# Appendix: Screening and loss parameters from the shake fractions of two-electron ions

## 1. Premises and conventions

Atomic units are used: lengths in Bohr radii, energies in hartree, charges in units of the elementary charge. A two-electron ion with nuclear charge $Z$ starts in the singlet product $\varphi_a(1)\varphi_a(2)$, where $\varphi_a$ is the normalised 1s function of charge $a$,

$$R_a(r)=2a^{3/2}e^{-ar},\qquad a=Z-\sigma,\qquad 0<\sigma<Z .$$

The number $\sigma$ is the screening parameter, taken to be the same for every ion of the series. One electron is removed suddenly, with an amplitude that doesn't depend on the final state of the ion. The spectator is then still in $\varphi_a$, while its Hamiltonian is that of a one-electron ion of charge $Z$. Spin-orbit coupling and other relativistic terms are left out.

The final states are the hydrogenic eigenstates of charge $Z$. Since $\varphi_a$ is spherical, its overlap with states of $l\neq0$ vanishes, and the channels are 1s (main line), $n$s with $n\ge2$ (shake-up) and the s continuum (shake-off).

## 2. Channel probabilities

The bound radial functions are

$$R_{n}(r)=\frac{2}{n}\left(\frac Zn\right)^{3/2}L^{1}_{n-1}\!\left(\frac{2Zr}{n}\right)e^{-Zr/n}.$$

Put $s=a+Z/n$ and $\kappa=2Z/n$. The Laplace transform of the Laguerre polynomial is

$$\int_0^\infty r\,e^{-sr}L^1_{n-1}(\kappa r)\,dr=\frac{n(s-\kappa)^{n-1}}{s^{n+1}} .$$

Applying $-d/ds$ supplies the second factor of $r$:

$$\int_0^\infty r^2e^{-sr}L^1_{n-1}(\kappa r)\,dr=\frac{n(s-\kappa)^{n-2}}{s^{n+2}}\left[2s-(n+1)\kappa\right].$$

Here $s-\kappa=a-Z/n$, and the bracket equals $2(a-Z)$. Multiplying by the normalisation factors and squaring gives

$$P(n\mathrm s)=2^6n^5(aZ)^3(Z-a)^2\,\frac{(na-Z)^{2n-4}}{(na+Z)^{2n+4}} .$$

The first two cases are

$$P(1\mathrm s)=\frac{2^6(aZ)^3}{(a+Z)^6},\qquad P(2\mathrm s)=\frac{2^{11}(aZ)^3(Z-a)^2}{(2a+Z)^8}.$$

By completeness, the shake-off probability is $1-\sum_{n\ge1}P(n\mathrm s)$, and the total shake probability is $S=1-P(1\mathrm s)$.

With $a=Z-\sigma$ and $q=\sigma/(2Z-\sigma)$, the identity $(2Z-\sigma)^2-\sigma^2=4Z(Z-\sigma)$ turns the main-line probability into

$$P(1\mathrm s)=(1-q^2)^3 .$$

At fixed $\sigma$ and large $Z$, $q\to\sigma/(2Z)$, and therefore

$$Z^2S\;\to\;\tfrac34\sigma^2 ,\qquad Z^2P(2\mathrm s)\;\to\;\frac{2^{11}}{3^8}\sigma^2 .$$

The total shake probability falls as $1/Z^2$, and the 2s satellite takes the limiting share $2^{13}/3^9$ of it.

## 3. Readings

The readings below were made for this exercise and rounded as data are. Each $y$ is the fraction of photoelectrons recorded outside the main-line window. Their errors are independent, with a common standard uncertainty $u=$ 0.002 %.

| Ion | $Z$ | $y$ (%) |
|---|---:|---:|
| C⁴⁺ | 6 | 0.366 |
| O⁶⁺ | 8 | 0.267 |
| Mg¹⁰⁺ | 12 | 0.203 |
| Si¹²⁺ | 14 | 0.187 |

The recording is modelled as follows. A main-line electron loses energy on its way out, and so leaves the window, with probability $\beta$, the same for all four ions. Shake electrons stay outside the window, and all electrons are detected with equal efficiency. Thus

$$1-y=(1-\beta)P(1\mathrm s).$$

The task is to find $\sigma$ and $\beta$, with their uncertainties.

## 4. Why one ion doesn't suffice

If $\beta$ were zero, each reading could be inverted by itself:

$$q=\sqrt{1-(1-y)^{1/3}},\qquad \sigma=\frac{2Zq}{1+q}.$$

This gives $\sigma=$ 0.405 from C⁴⁺ and $\sigma=$ 0.682 from Si¹²⁺. The two values contradict a common screening parameter, so the loss must be determined together with it.

Taking logarithms makes the loss additive. Define

$$\ell=-\ln(1-y),\qquad \lambda=-\ln(1-\beta),\qquad g(Z,\sigma)=3\ln\frac{(2Z-\sigma)^2}{4Z(Z-\sigma)} .$$

The model becomes $\ell_i=\lambda+g_i(\sigma)$, with $g_i(\sigma)=g(Z_i,\sigma)$. Its derivatives with respect to $\sigma$ are

$$g'=\frac{3\sigma}{(2Z-\sigma)(Z-\sigma)},\qquad g''=\frac{3(2Z^2-\sigma^2)}{(2Z-\sigma)^2(Z-\sigma)^2}.$$

For one ion, a change $\delta\sigma$ can be offset to first order by $\delta\lambda=-g'\delta\sigma$. Ions of different $Z$ have different $g'$, and this separates the parameters.

Which loss probability lets all four ions share one screening parameter? The figure shows the $\sigma$ that reproduces each ion's reading exactly, as a function of the assumed $\beta$, with the readings $y$ held fixed at their tabulated values. The curves fall with different slopes and nearly meet around $\beta=$ 0.15 % and $\sigma=$ 0.31.

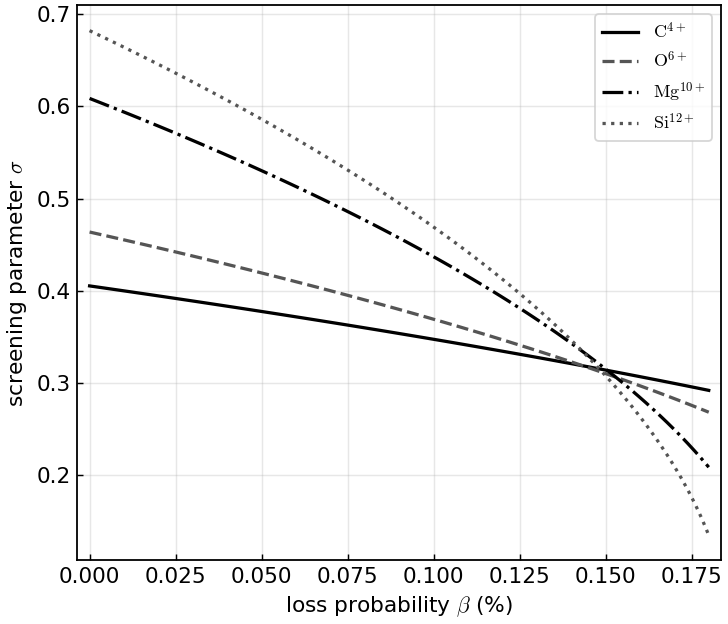

## 5. First estimate from the $1/Z^2$ law

Expansion in $1/Z$ gives

$$g=\frac{3\sigma^2}{4Z^2}\left(1+\frac{\sigma}{Z}+O(Z^{-2})\right).$$

To leading order, $\ell$ is a straight line in $x=1/Z^2$, with intercept $\lambda$ and slope $m=3\sigma^2/4$. The unweighted least-squares slope is

$$m=\frac{\sum_i(x_i-\bar x)\ell_i}{\sum_i(x_i-\bar x)^2},\qquad \sigma_{\rm line}=\sqrt{\frac{4m}{3}},$$

where a bar denotes the mean over the four ions. The readings give $\sigma_{\rm line}=$ 0.3239. The omitted term $\sigma/Z$ is positive and steepens the curve, so this estimate is biased upwards. The full function $g$ removes the bias.

## 6. Fit with the full function

The estimator is defined as the minimum of

$$Q(\sigma,\lambda)=\sum_{i=1}^4\left[\ell_i-\lambda-g_i(\sigma)\right]^2 .$$

The condition $\partial Q/\partial\lambda=0$ gives $\lambda=\overline{\ell-g}$, so the residuals $\rho_i=\ell_i-\lambda-g_i$ add up to zero. The condition $\partial Q/\partial\sigma=0$ reads $\sum_i g'_i\rho_i=0$. Subtracting $\overline{g'}\sum_i\rho_i=0$ removes $\lambda$ and leaves one equation for $\sigma$:

$$F(\sigma)=\sum_i\left(g'_i-\overline{g'}\right)(\ell_i-g_i)=0 .$$

Its root is $\sigma=$ 0.3143. Back-substitution gives $\lambda$, and $\beta=1-e^{-\lambda}=$ 0.1488 %.

The size of the bias in Section 5 can now be found without the noise of the readings. Feeding the fitted values $g_i$ into the straight-line formula returns 0.3239 instead of the $\sigma$ that produced them.

## 7. How reading errors carry through

A small change of the readings moves the root so that $F$ stays zero. Differentiating $F$ with respect to $\sigma$ gives $-H$, where

$$H=\sum_i\left(g'_i-\overline{g'}\right)^2-\sum_i g''_i\rho_i .$$

Hence, to first order,

$$\delta\sigma=\sum_i k_i\,\delta\ell_i,\qquad k_i=\frac{g'_i-\overline{g'}}{H}.$$

From $\lambda=\overline{\ell-g}$ it follows that

$$\delta\lambda=\sum_i t_i\,\delta\ell_i,\qquad t_i=\tfrac14-\overline{g'}\,k_i .$$

An error $\delta y_i$ changes $\ell_i$ by $\delta y_i/(1-y_i)$. For independent errors, with $v_i=u/(1-y_i)$,

$$u_\sigma^2=\sum_i k_i^2v_i^2,\qquad u_\lambda^2=\sum_i t_i^2v_i^2,\qquad \mathrm{cov}(\sigma,\lambda)=\sum_i k_it_iv_i^2,$$

and $u_\beta=(1-\beta)u_\lambda$. The coefficients at the fitted parameters are:

| Ion | $k_i$ | $t_i$ | $\rho_i$ (%) |
|---|---:|---:|---:|
| C⁴⁺ | 84.2 | −0.338 | 7.7 × 10⁻⁴ |
| O⁶⁺ | 9.86 | 0.181 | −0.0019 |
| Mg¹⁰⁺ | −41.7 | 0.541 | 0.0015 |
| Si¹²⁺ | −52.4 | 0.616 | −3.5 × 10⁻⁴ |

Each residual is smaller in magnitude than its $v_i$. The result of the inversion is

- $\sigma=$ 0.3143 with standard uncertainty 0.0022;
- $\beta=$ 0.1488 % with standard uncertainty 0.0018 %;
- correlation coefficient of $\sigma$ and $\lambda$: −0.83.

The negative correlation means that an overestimate of $\sigma$ tends to go with an underestimate of the loss. The straight-line bias, the difference between 0.3239 and 0.3143, exceeds three times $u_\sigma$. For these readings the term beyond $1/Z^2$ is therefore needed in the inversion.

An equal shift of all $\ell_i$ acts differently from independent errors. Since $\sum_i k_i=0$ and $\sum_i t_i=1$, it leaves $\sigma$ unchanged and passes entirely into $\lambda$.

## 8. Comparison with the variational two-electron ion

The inferred screening can be compared with the value that minimises the energy of the product state. The two electrons have kinetic energy $a^2$ and nuclear attraction $-2Za$. The charge density of one electron produces the potential

$$V(r)=\frac1r\left[1-(1+ar)e^{-2ar}\right],$$

and averaging it over the other electron gives the repulsion $5a/8$. The energy is

$$E(a)=a^2-2Za+\tfrac58a ,$$

with its minimum at $a=Z-5/16$. The variational screening parameter is thus $5/16$ for every $Z$, in keeping with the premise of a common $\sigma$. It differs from the inferred $\sigma$ by less than $u_\sigma$.

## 9. Inferred shake channels of C⁴⁺

With $Z=6$ and the fitted $\sigma$, the channel formulas give the loss-free probabilities. For the sum over bound states, the large-$n$ form is

$$P(n\mathrm s)\to\frac{A}{n^3},\qquad A=\frac{2^6Z^3(Z-a)^2}{a^5}e^{-4Z/a},$$

so the terms beyond a large $N$ contribute $A/[2(N+\tfrac12)^2]$ to leading order.

| Channel | Probability (%) |
|---|---:|
| 1s, main line | 99.783 |
| 2s, shake-up | 0.0968 |
| $n$s with $n\ge3$, shake-up | 0.0327 |
| s continuum, shake-off | 0.0872 |

The uncertainty of the total shake probability follows from $dS/d\sigma=P(1\mathrm s)\,g'$:

$$u_S=P(1\mathrm s)\,g'\,u_\sigma .$$

For the 2s satellite, logarithmic differentiation gives

$$\frac{u_{2\mathrm s}}{P(2\mathrm s)}=\left(\frac2\sigma-\frac3{Z-\sigma}+\frac{16}{3Z-2\sigma}\right)u_\sigma .$$

The total is $S=$ 0.2168 % with standard uncertainty 0.0031 %, and the 2s probability has standard uncertainty 0.0014 %. The uncertainty of $S$ is larger than the uncertainty $u$ of the C⁴⁺ reading, because the loss isn't known beforehand and has to be inferred from the same series. Shake-up exceeds shake-off in this model, and the 2s satellite carries a fraction 0.447 of the total shake probability.